\section*{The leading anisotropic image term in a cubic cell}

\subsection*{Statement}

\paragraph{Conventions.} The lattice is simple cubic with edge $L$ and cell volume $V=L^3$, and the Cartesian axes lie along the cube edges. Lattice vectors are $\mathbf R=L\mathbf n$ and reciprocal vectors are $\mathbf G=2\pi\mathbf m/L$, with integer triples $\mathbf n$ and $\mathbf m$. Units are SI, with $\kappa=1/(4\pi\varepsilon_0)$. The Ewald kernel
\begin{equation}\label{kernel}
\phi(\mathbf r)=\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{i\mathbf G\cdot\mathbf r}}{G^2},\qquad
\nabla^2\phi=-4\pi\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)+\frac{4\pi}{V},
\end{equation}
describes a lattice of unit charges in a uniform compensating background and has zero cell average. Its regular part is $\psi=\phi-1/r$.

Let $\rho$ be a fixed charge density, nuclei included, with finite $\int|\rho|\,d^3r$ and a support of diameter $D<L$. Its image energy is the electrostatic energy per cell of the periodic array minus that of the isolated density:
\begin{equation}\label{image}
\Delta E=\frac{\kappa}{2}\iint\rho(\mathbf r)\rho(\mathbf r')\,\psi(\mathbf r-\mathbf r')\,d^3r\,d^3r'.
\end{equation}
The self-energies of point charges cancel in this difference. Multipole moments are defined with the Legendre polynomials $P_\ell$ through the harmonic polynomials
\begin{equation}\label{moments}
Q_\ell(\mathbf u)=\int\rho(\mathbf r)\,(ur)^\ell P_\ell(\hat{\mathbf u}\cdot\hat{\mathbf r})\,d^3r .
\end{equation}
Here $Q_0=q$ is the charge and $Q_1=\mathbf p\cdot\mathbf u$ defines the dipole. The symmetric traceless quadrupole, octupole and hexadecapole tensors follow from $Q_2=\sum\Theta_{ij}u_iu_j$, $Q_3=\sum\Omega_{ijk}u_iu_ju_k$ and $Q_4=\sum\Phi_{ijkl}u_iu_ju_ku_l$. Thus $\Theta_{zz}=\frac{1}{2}\int\rho\,(3z^2-r^2)\,d^3r$. The second radial moment is $M_2=\int\rho\,r^2\,d^3r$. All sums over indexes are written out.

\paragraph{Kernel.} For $r<L$,
\begin{equation}\label{expansion}
\psi(\mathbf r)=-\frac{\alpha}{L}+\frac{2\pi r^2}{3L^3}+\frac{a_4K(\mathbf r)}{L^5}+\psi_6(\mathbf r),\qquad
K(\mathbf r)=x^4+y^4+z^4-\frac35r^4 .
\end{equation}
Both $K$ and the remainder $\psi_6$ are harmonic, and $\psi_6=O(r^6/L^7)$. The constants are $\alpha=2.83730$ and
\begin{equation}\label{a4}
a_4=\frac{175}{48}\sum_{\mathbf n\ne0}\frac{K(\mathbf n)}{n^9}=7.7706.
\end{equation}

\paragraph{Energy.} At fixed $\rho$,
\begin{equation}\label{energy}
\Delta E=-\frac{\kappa\alpha q^2}{2L}+\frac{2\pi\kappa}{3L^3}\,(qM_2-p^2)+E_4+O(L^{-7}),
\end{equation}
where
\begin{equation}\label{E4}
E_4=\frac{\kappa a_4}{L^5}\Bigl[\frac{8}{35}\,q\sum_i\Phi_{iiii}-\frac85\sum_ip_i\Omega_{iii}
+\frac43\Bigl(\sum_i\Theta_{ii}^2-\frac25\sum_{ij}\Theta_{ij}^2\Bigr)\Bigr].
\end{equation}
The three terms are the charge--hexadecapole, dipole--octupole and quadrupole--quadrupole image energies. Their sum is independent of the origin of the moments. It vanishes for a spherical density, and its average over all orientations of a rigid density is zero.

\subsection*{First derivation: direct lattice sum and Cartesian tensors}

\paragraph{A convergent sum over images.} For $r<R$ the potential of one image has the Legendre expansion
\begin{equation}\label{legendre}
\frac1{|\mathbf r-\mathbf R|}=\sum_{\ell=0}^\infty f_\ell(\mathbf r,\mathbf R),\qquad
f_\ell=\frac{r^\ell}{R^{\ell+1}}P_\ell(\hat{\mathbf r}\cdot\hat{\mathbf R}),
\end{equation}
in which $f_\ell$ is a homogeneous harmonic polynomial of degree $\ell$ in $\mathbf r$. Subtract the first three terms from each image and define
\begin{equation}\label{W}
W(\mathbf r)=\frac1r+\sum_{\mathbf R\ne0}\Bigl[\frac1{|\mathbf r-\mathbf R|}-f_0-f_1-f_2\Bigr].
\end{equation}
For $\mathbf r$ in a bounded set the bracket is $O(R^{-4})$. The series therefore converges absolutely and, away from the lattice points, locally uniformly. As a series of harmonic functions it may be differentiated term by term. The subtracted polynomials carry no charge, so $\nabla^2W=-4\pi\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)$. Comparison with \eqref{kernel} shows that
\begin{equation}
h=\phi-W-\frac{2\pi r^2}{3V}
\end{equation}
is harmonic in all space, the lattice points included.

Any third derivative $\partial^3$ removes $r^2$, $f_0$, $f_1$ and $f_2$. What remains of $W$ is $\sum_{\mathbf R}\partial^3|\mathbf r-\mathbf R|^{-1}$, which converges absolutely and is therefore periodic. Each third derivative of $h$ is thus harmonic and periodic, hence bounded, and by Liouville's theorem constant. It follows that $h$ is a polynomial of degree three at most.

The functions $\phi$, $W$ and $r^2$ are invariant under the cubic group, and so is $h$. An invariant polynomial is even in each coordinate and symmetric under their permutations, which leaves $h=h_0+h_2r^2$. Since $h$ is harmonic, $h_2=0$. The kernel is $1/L$ times a function of $\mathbf r/L$, so the constant can be written $h_0=-\alpha/L$ with a pure number $\alpha$.

For $r<L$, insert \eqref{legendre} in \eqref{W}. The double series converges absolutely because $|P_\ell|\le1$, and terms of odd $\ell$ cancel between $\mathbf R$ and $-\mathbf R$. Hence
\begin{equation}\label{series}
\psi(\mathbf r)=-\frac\alpha L+\frac{2\pi r^2}{3V}+\sum_{\ell=4,6,\dots}\ \sum_{\mathbf R\ne0}f_\ell(\mathbf r,\mathbf R).
\end{equation}
Every term beyond $r^2$ is harmonic. The terms with $\ell\ge6$ make up $\psi_6$, and since $n\ge1$ a geometric series bounds them:
\begin{equation}\label{bound}
|\psi_6(\mathbf r)|\le\frac{r^6}{L^7}\,\frac{1}{1-r^2/L^2}\sum_{\mathbf n\ne0}\frac1{n^7}.
\end{equation}

\paragraph{The quartic term.} The term $\ell=4$ of \eqref{series} is a quartic polynomial with cubic symmetry, so it has the form $c\,(x^4+y^4+z^4)+c'r^4$. Its Laplacian $4(3c+5c')r^2$ must vanish. This gives $c'=-3c/5$, and the term is $cK(\mathbf r)$ with $c=a_4/L^5$. On the $z$ axis $K=2r^4/5$, so
\begin{equation}
a_4=\frac52\sum_{\mathbf n\ne0}\frac{P_4(n_z/n)}{n^5}.
\end{equation}
The sum is unchanged when $n_z$ is replaced by $n_x$ or $n_y$. With $P_4(s)=(35s^4-30s^2+3)/8$, the mean over the three axes is
\begin{equation}
\frac13\sum_iP_4(n_i/n)=\frac18\Bigl(\frac{35}{3}\sum_i\frac{n_i^4}{n^4}-7\Bigr)=\frac{35}{24}\,\frac{K(\mathbf n)}{n^4}.
\end{equation}
The product of $5/2$ and $35/24$ is $175/48$, which proves \eqref{expansion} and the lattice sum in \eqref{a4}.

\paragraph{The double integral.} The condition $D<L$ allows \eqref{expansion} to be used throughout \eqref{image}. The constant gives $-\kappa\alpha q^2/(2L)$. The double integral of $|\mathbf r-\mathbf r'|^2$ is $2qM_2-2p^2$, which gives the second term of \eqref{energy}. By \eqref{bound} with $r\le D$, the contribution of $\psi_6$ is $O(L^{-7})$.

For the quartic term write $K=\sum T_{ijkl}r_ir_jr_kr_l$ with the symmetric tensor
\begin{equation}
T_{ijkl}=\delta_{ijkl}-\frac15\,(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}),
\end{equation}
where $\delta_{ijkl}$ is 1 if all four indexes agree and 0 otherwise. This tensor is traceless: $\sum_iT_{iikl}=\delta_{kl}-\frac15(3+1+1)\delta_{kl}=0$. Let $\mu_{ij\dots}=\int\rho\,r_ir_j\cdots d^3r$ be the plain Cartesian moments. The binomial expansion of the four factors of $\mathbf r-\mathbf r'$ has the weights $1,-4,6,-4,1$. Terms related by exchange of $\mathbf r$ and $\mathbf r'$ have equal integrals, so
\begin{equation}\label{binomial}
I_4\equiv\iint\rho(\mathbf r)\rho(\mathbf r')K(\mathbf r-\mathbf r')\,d^3r\,d^3r'
=\sum_{ijkl}T_{ijkl}\,(2q\mu_{ijkl}-8p_i\mu_{jkl}+6\mu_{ij}\mu_{kl}).
\end{equation}

The leading coefficients of $P_2$, $P_3$ and $P_4$ are $3/2$, $5/2$ and $35/8$. By \eqref{moments}, the moments $\mu_{ij}$, $\mu_{jkl}$ and $\mu_{ijkl}$ therefore equal $\frac23\Theta_{ij}$, $\frac25\Omega_{jkl}$ and $\frac8{35}\Phi_{ijkl}$, apart from terms that contain a Kronecker delta in a pair of indexes. Such terms drop out of \eqref{binomial} because $T$ is traceless. In the contractions with $\Phi$ and with $p\,\Omega$, each product of two deltas in $T$ takes a trace of $\Phi$ or $\Omega$ and gives zero. In the contraction with $\Theta\Theta$, one product gives zero and each of the other two gives $\sum_{ij}\Theta_{ij}^2$. The result is
\begin{equation}\label{I4}
I_4=\frac{16}{35}\,q\sum_i\Phi_{iiii}-\frac{16}5\sum_ip_i\Omega_{iii}
+\frac83\Bigl(\sum_i\Theta_{ii}^2-\frac25\sum_{ij}\Theta_{ij}^2\Bigr),
\end{equation}
and $E_4=\kappa a_4I_4/(2L^5)$ is \eqref{E4}.

The integral $I_4$ depends on position through $\mathbf r-\mathbf r'$, so a shift of origin leaves it unchanged. Averaging over rotations of $\rho$ replaces $K$ by its mean over a sphere, which is $K(\mathbf 0)=0$ by the mean-value theorem for harmonic functions. A spherical density coincides with each of its rotated copies, so its $E_4$ is itself zero.

\subsection*{Second derivation: theta functions and the structure factor}

\paragraph{Factorization of the Fourier series.} Set $L=1$; the edge is restored by $\phi_L(\mathbf r)=\phi_1(\mathbf r/L)/L$. The Fourier coefficients in \eqref{kernel} are then $1/(\pi m^2)=\int_0^\infty e^{-\pi m^2t}dt$. Under this integral the sum over $\mathbf m$ is a product of three one-dimensional sums
\begin{equation}\label{theta}
\theta(x,t)=\sum_{j=-\infty}^\infty e^{-\pi j^2t}\cos2\pi jx=t^{-1/2}\sum_{j=-\infty}^\infty e^{-\pi(x-j)^2/t},
\end{equation}
less 1 for the omitted term $\mathbf m=0$. The second form in \eqref{theta} follows from Poisson's summation formula. With $1/r=\int_0^\infty t^{-3/2}e^{-\pi r^2/t}dt$, the regular part becomes
\begin{equation}\label{heat}
\psi(\mathbf r)=\int_0^\infty F\,dt,\qquad
F=\theta(x,t)\,\theta(y,t)\,\theta(z,t)-1-t^{-3/2}e^{-\pi r^2/t}.
\end{equation}

Consider a closed ball about the origin with radius below 1. As $t\to0$, the second form of \eqref{theta} shows that $F+1$ and its spatial derivatives vanish exponentially in $1/t$, uniformly on the ball. As $t\to\infty$, the first form shows that $F$ and its spatial derivatives are $O(t^{-3/2})$. The integral may therefore be differentiated under the integral sign to any order.

Each term of $F$ obeys the heat equation $\nabla^2F=4\pi\,\partial_tF$. Consequently
\begin{equation}\label{laplace}
\nabla^2\psi=4\pi\,\bigl[F\bigr]_{t=0}^{t=\infty}=4\pi .
\end{equation}
Since $F$ is even in each coordinate and symmetric in the three, the Taylor expansion reads
\begin{equation}
\psi=\psi(\mathbf 0)+c_2r^2+A\,(x^4+y^4+z^4)+B\,(x^2y^2+y^2z^2+z^2x^2)+O(r^6).
\end{equation}
Matching degrees in \eqref{laplace} gives $c_2=2\pi/3$, $B=-3A$ and a harmonic remainder. The definition of $K$ can be rewritten as
\begin{equation}\label{Kalt}
K=\frac25\,(x^4+y^4+z^4)-\frac65\,(x^2y^2+y^2z^2+z^2x^2).
\end{equation}
The quartic part is thus $a_4K$, where $A=2a_4/5$, $B=-6a_4/5$ and $a_4=A-B/2$. This is the form \eqref{expansion}.

\paragraph{The coefficients.} Put $\vartheta(t)=\theta(0,t)$, and let primes on functions of $t$ denote derivatives. The heat equation converts derivatives in $x$ into derivatives in $t$:
\begin{equation}
\theta(x,t)=\vartheta+2\pi\vartheta'x^2+\frac{2\pi^2}{3}\vartheta''x^4+O(x^6).
\end{equation}
The Gaussian $t^{-1/2}e^{-\pi x^2/t}$ has the same expansion with $g=t^{-1/2}$ in place of $\vartheta$. Multiplying the three factors in \eqref{heat} gives
\begin{equation}
A=\frac{2\pi^2}{3}\int_0^\infty(\vartheta^2\vartheta''-g^2g'')\,dt,\qquad
B=4\pi^2\int_0^\infty(\vartheta\vartheta'^2-gg'^2)\,dt .
\end{equation}
The terms in $g$ cancel from $A-B/2$, because $gg''=3g'^2$. Hence
\begin{equation}\label{a4w}
a_4=\frac{2\pi^2}{3}\int_0^\infty w\,dt,\qquad w=\vartheta\,(\vartheta\vartheta''-3\vartheta'^2)=-\frac{1}{2}\vartheta^5\,(\vartheta^{-2})''.
\end{equation}

At $x=0$, \eqref{theta} states that $\vartheta(1/t)=t^{1/2}\vartheta(t)$. The function $v=\vartheta^{-2}$ then satisfies $v(t)=t\,v(1/t)$, and two differentiations give $v''(1/t)=t^3v''(t)$. It follows that $w(1/t)=t^{11/2}w(t)$. The substitution $t\to1/t$ on the interval from 0 to 1 turns \eqref{a4w} into an integral with an exponentially decaying integrand:
\begin{equation}\label{a4fast}
a_4=\frac{2\pi^2}{3}\int_1^\infty(1+t^{7/2})\,w(t)\,dt=7.7706.
\end{equation}
The same substitution in \eqref{heat} gives the whole regular part,
\begin{equation}\label{split}
\psi(\mathbf r)=-1-\frac{\mathrm{erf}(\sqrt\pi\,r)}{r}
+\int_1^\infty\Bigl[\sum_{\mathbf m\ne0}e^{-\pi m^2t}\cos(2\pi\mathbf m\cdot\mathbf r)
+t^{-1/2}\sum_{\mathbf n\ne0}e^{-\pi t|\mathbf r-\mathbf n|^2}\Bigr]dt .
\end{equation}
Its value at the origin fixes the constant:
\begin{equation}
\alpha=3-\int_1^\infty(1+t^{-1/2})(\vartheta^3-1)\,dt=2.83730.
\end{equation}

\paragraph{The energy from the structure factor.} Define $\tilde\rho(\mathbf u)=\int\rho\,e^{-i\mathbf u\cdot\mathbf r}d^3r$ and $S=|\tilde\rho|^2$. For a polynomial $f$, the double integral of $\rho(\mathbf r)\rho(\mathbf r')f(\mathbf r-\mathbf r')$ equals $f(i\nabla)S$ at $\mathbf u=0$, with the gradient taken in $\mathbf u$. The values $S(\mathbf 0)=q^2$ and $-\nabla^2S(\mathbf 0)=2qM_2-2p^2$ give the first two terms of \eqref{energy}. The remainder of the kernel scales as $r^6/L^7$ and contributes $O(L^{-7})$. The quartic term requires $I_4=K(\nabla)S_4$, where $S_4$ is the part of $S$ of degree four in $\mathbf u$.

Rayleigh's expansion of the plane wave is $\sum_\ell(-i)^\ell(2\ell+1)j_\ell(ur)P_\ell(\hat{\mathbf u}\cdot\hat{\mathbf r})$. The spherical Bessel function $j_\ell(s)$ is $s^\ell/(2\ell+1)!!$ times a power series in $s^2$ that starts with 1. Through degree four, and apart from polynomials divisible by $u^2$,
\begin{equation}
\tilde\rho=q-iQ_1-\frac{Q_2}{3}+\frac{iQ_3}{15}+\frac{Q_4}{105}.
\end{equation}
Adding the squares of the real and imaginary parts gives, with some quadratic polynomial $U$,
\begin{equation}\label{S4}
S_4=\frac{2qQ_4}{105}-\frac{2Q_1Q_3}{15}+\frac{Q_2^2}{9}+u^2U(\mathbf u).
\end{equation}
Two homogeneous polynomials of equal degree obey $f_1(\nabla)f_2=f_2(\nabla)f_1$, as comparison of monomials shows. The last term therefore contributes $U(\nabla)\nabla^2K=0$.

Apply $K(\nabla)=\sum_i\partial_i^4-\frac35\nabla^4$ to the other three terms. The operator $\sum_i\partial_i^4$ returns 24 times the sum of the coefficients of $u_i^4$. The operator $\nabla^4$ annihilates $Q_4$, which is harmonic. It also annihilates $Q_1Q_3$, because $\nabla^2(Q_1Q_3)=2\mathbf p\cdot\nabla Q_3$ is harmonic. Finally, $\nabla^2Q_2^2=2|\nabla Q_2|^2$ leads to $\nabla^4Q_2^2=16\sum_{ij}\Theta_{ij}^2$. Thus
\begin{equation}
I_4=24\Bigl[\frac{2q}{105}\sum_i\Phi_{iiii}-\frac2{15}\sum_ip_i\Omega_{iii}
+\frac19\Bigl(\sum_i\Theta_{ii}^2-\frac25\sum_{ij}\Theta_{ij}^2\Bigr)\Bigr],
\end{equation}
and multiplication by $\kappa a_4/(2L^5)$ gives \eqref{E4}. A shift of origin changes the phase of $\tilde\rho$ and leaves $S$ unchanged. For a spherical density, or after an average over orientations, $S_4$ is a multiple of $u^4$. It then has the form of the last term of \eqref{S4}, and $E_4=0$.

\paragraph{Equality of the two expressions for $a_4$.} The sums of $n_x^4$ and of $n_x^2n_y^2$ with the weight $e^{-\pi n^2t}$ are $\vartheta^2\vartheta''/\pi^2$ and $\vartheta\vartheta'^2/\pi^2$. By \eqref{Kalt},
\begin{equation}
w(t)=\frac{5\pi^2}{6}\sum_{\mathbf n\ne0}K(\mathbf n)\,e^{-\pi n^2t}.
\end{equation}
The substitution $t\to1/t$ over the whole range of \eqref{a4w} replaces $w$ by $t^{7/2}w$. Termwise integration is then allowed, since $\sum|K(\mathbf n)|/n^9$ converges, and yields
\begin{equation}
a_4=\frac{5\pi^4}{9}\,\frac{\Gamma(9/2)}{\pi^{9/2}}\sum_{\mathbf n\ne0}\frac{K(\mathbf n)}{n^9}
=\frac{175}{48}\sum_{\mathbf n\ne0}\frac{K(\mathbf n)}{n^9}.
\end{equation}
In this sum the six nearest images contribute $35/4$, and the images with all $|n_i|\le6$ contribute $7.755$, against the limit \eqref{a4fast}.

\subsection*{What each route assumes}

\paragraph{Both routes.} The potential is periodic in three directions, and a uniform background compensates any net charge. The same $\rho$ enters the periodic and the isolated energy, so $\Delta E$ is the image energy at frozen density. The condition $D<L$ keeps every separation $\mathbf r-\mathbf r'$ inside the ball on which the kernel was expanded. It also makes all moments finite.

\paragraph{The first route.} Its premises are the Poisson equation in \eqref{kernel}, periodicity and invariance under the cubic group. Liouville's theorem shows that the kernel differs by a polynomial of degree three at most from the subtracted image sum $W$, whose absolute convergence makes the order of summation immaterial. Cubic symmetry removes the harmonic polynomials of degrees one to three from $h$ and reduces the quartic term to a single coefficient. The zero cell average is not used. This route therefore leaves $\alpha$ undetermined, and it shows that $a_4$ is independent of a constant added to the kernel.

The argument does not require the cubic lattice to be simple. For a body-centred or face-centred lattice with conventional edge $L$, equation \eqref{E4} and the sum in \eqref{a4} hold with $\mathbf n=\mathbf R/L$ running over that lattice. The constants $\alpha$ and $a_4$ then take that lattice's values, the primitive cell volume replaces $L^3$ in the $r^2$ term, and $r$ and $D$ must be smaller than the nearest-neighbour distance.

\paragraph{The second route.} Its premise is the Fourier series in \eqref{kernel}, read as a periodic distribution, with the term $\mathbf G=0$ set to zero. That choice fixes $\alpha$. Factorization into one-dimensional theta functions requires orthogonal primitive vectors, and their equal lengths make the three factors the same function. Poisson summation controls the limit $t\to0$, and the heat equation supplies the Laplacian of $\psi$. The energy step requires derivatives of $S$ through fourth order at the origin, which the bounded support guarantees. No sum of Coulomb potentials over images enters.

\subsection*{A model of N$_2$ in cubic cells}

Take a neutral density with an inversion centre and axial symmetry about a unit vector $\boldsymbol\nu$. Then $q=0$ and $\mathbf p=0$, so the terms in $L^{-1}$ and $L^{-3}$ of \eqref{energy} vanish. The quadrupole is $\Theta_{ij}=\Theta\,(3\nu_i\nu_j-\delta_{ij})/2$, for which $\sum_i\Theta_{ii}^2=\Theta^2(9\sum_i\nu_i^4-3)/4$ and $\sum_{ij}\Theta_{ij}^2=3\Theta^2/2$. Equation \eqref{E4} reduces to
\begin{equation}\label{axial}
E_4=\frac{3\kappa a_4\Theta^2}{L^5}\Bigl(\nu_x^4+\nu_y^4+\nu_z^4-\frac35\Bigr).
\end{equation}
In units of $\kappa a_4\Theta^2/L^5$ this is $6/5$ along $[001]$, $-3/10$ along $[110]$ and $-4/5$ along $[111]$. Since $1/3\le\sum_i\nu_i^4\le1$ and $a_4>0$, the cube edges are the maxima and the body diagonals are the minima. They differ by $2\kappa a_4\Theta^2/L^5$.

As a model of N$_2$, place charges $-\eta e$ at $\pm b\boldsymbol\nu$ and $2\eta e$ at the centre, where $e$ is the elementary charge. The assumed parameters are $\eta=0.5$ and $b=0.55$~\AA{}, and the numbers below belong to this model. Its quadrupole is $\Theta=-2\eta eb^2=-0.3025\,e$\,\AA$^2$. Its full image energy \eqref{image} is
\begin{equation}\label{full}
\Delta E=\kappa\eta^2e^2\,\bigl[3\psi(\mathbf 0)-4\psi(b\boldsymbol\nu)+\psi(2b\boldsymbol\nu)\bigr].
\end{equation}
The constant and quadratic terms of $\psi$ cancel in the bracket. The quartic term leaves $a_4\,[(2b)^4-4b^4]\,K(\boldsymbol\nu)/L^5$, which reproduces \eqref{axial}. The table compares $E_4$ from \eqref{axial} with $\Delta E$ from \eqref{full} and \eqref{split}, both in meV.

\begin{center}
\begin{tabular}{c|cc|cc|cc}
 & \multicolumn{2}{c|}{$[001]$} & \multicolumn{2}{c|}{$[110]$} & \multicolumn{2}{c}{$[111]$}\\
$L$ (\AA) & $E_4$ & $\Delta E$ & $E_4$ & $\Delta E$ & $E_4$ & $\Delta E$\\ \hline
6 & $1.58$ & $1.59$ & $-0.395$ & $-0.414$ & $-1.05$ & $-1.03$\\
9 & $0.208$ & $0.209$ & $-0.0520$ & $-0.0531$ & $-0.139$ & $-0.137$\\
12 & $0.0494$ & $0.0495$ & $-0.0123$ & $-0.0125$ & $-0.0329$ & $-0.0327$
\end{tabular}
\end{center}

Among the three orientations, the largest value of $|\Delta E/E_4-1|$ is 4.7\% at $L=6$~\AA{} and 1.2\% at $L=12$~\AA{}. Over this doubling of the edge, the difference in $E_4$ between $[001]$ and $[111]$ falls by the factor $2^5$, from 2.63 meV to 0.0823 meV.

The energy $E_4$ falls from its maximum along $[001]$, changes sign, reaches its minimum along $[111]$ and rises again toward $[110]$ as the molecular axis turns through $\boldsymbol\nu=(\sin\beta/\sqrt2,\,\sin\beta/\sqrt2,\,\cos\beta)$. The curves show \eqref{axial} for $L=6$~\AA{} and $L=9$~\AA{} at fixed $\eta=0.5$ and $b=0.55$~\AA{}; they have the same shape and differ in amplitude by the factor 7.6. The points are the full image energies $\Delta E$ of the table, which lie close to the curves in all three directions.

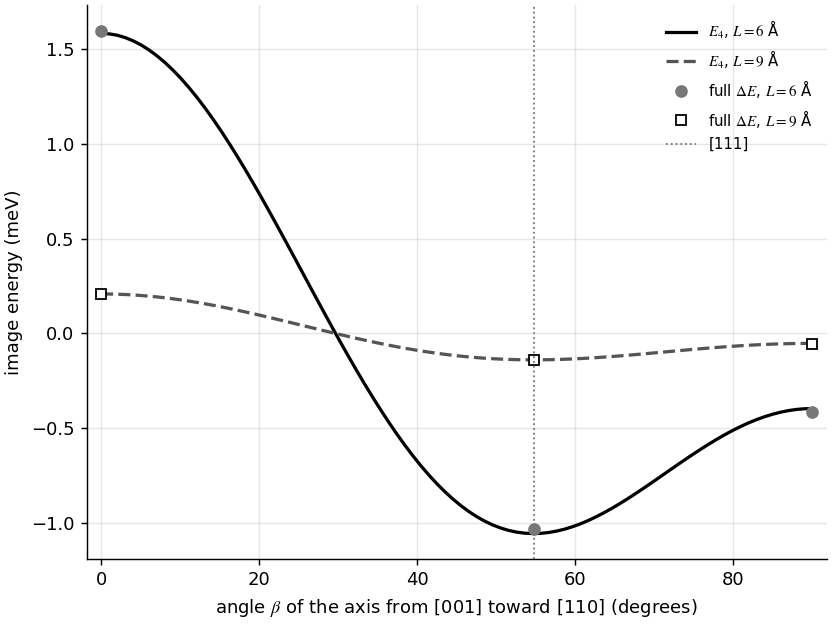

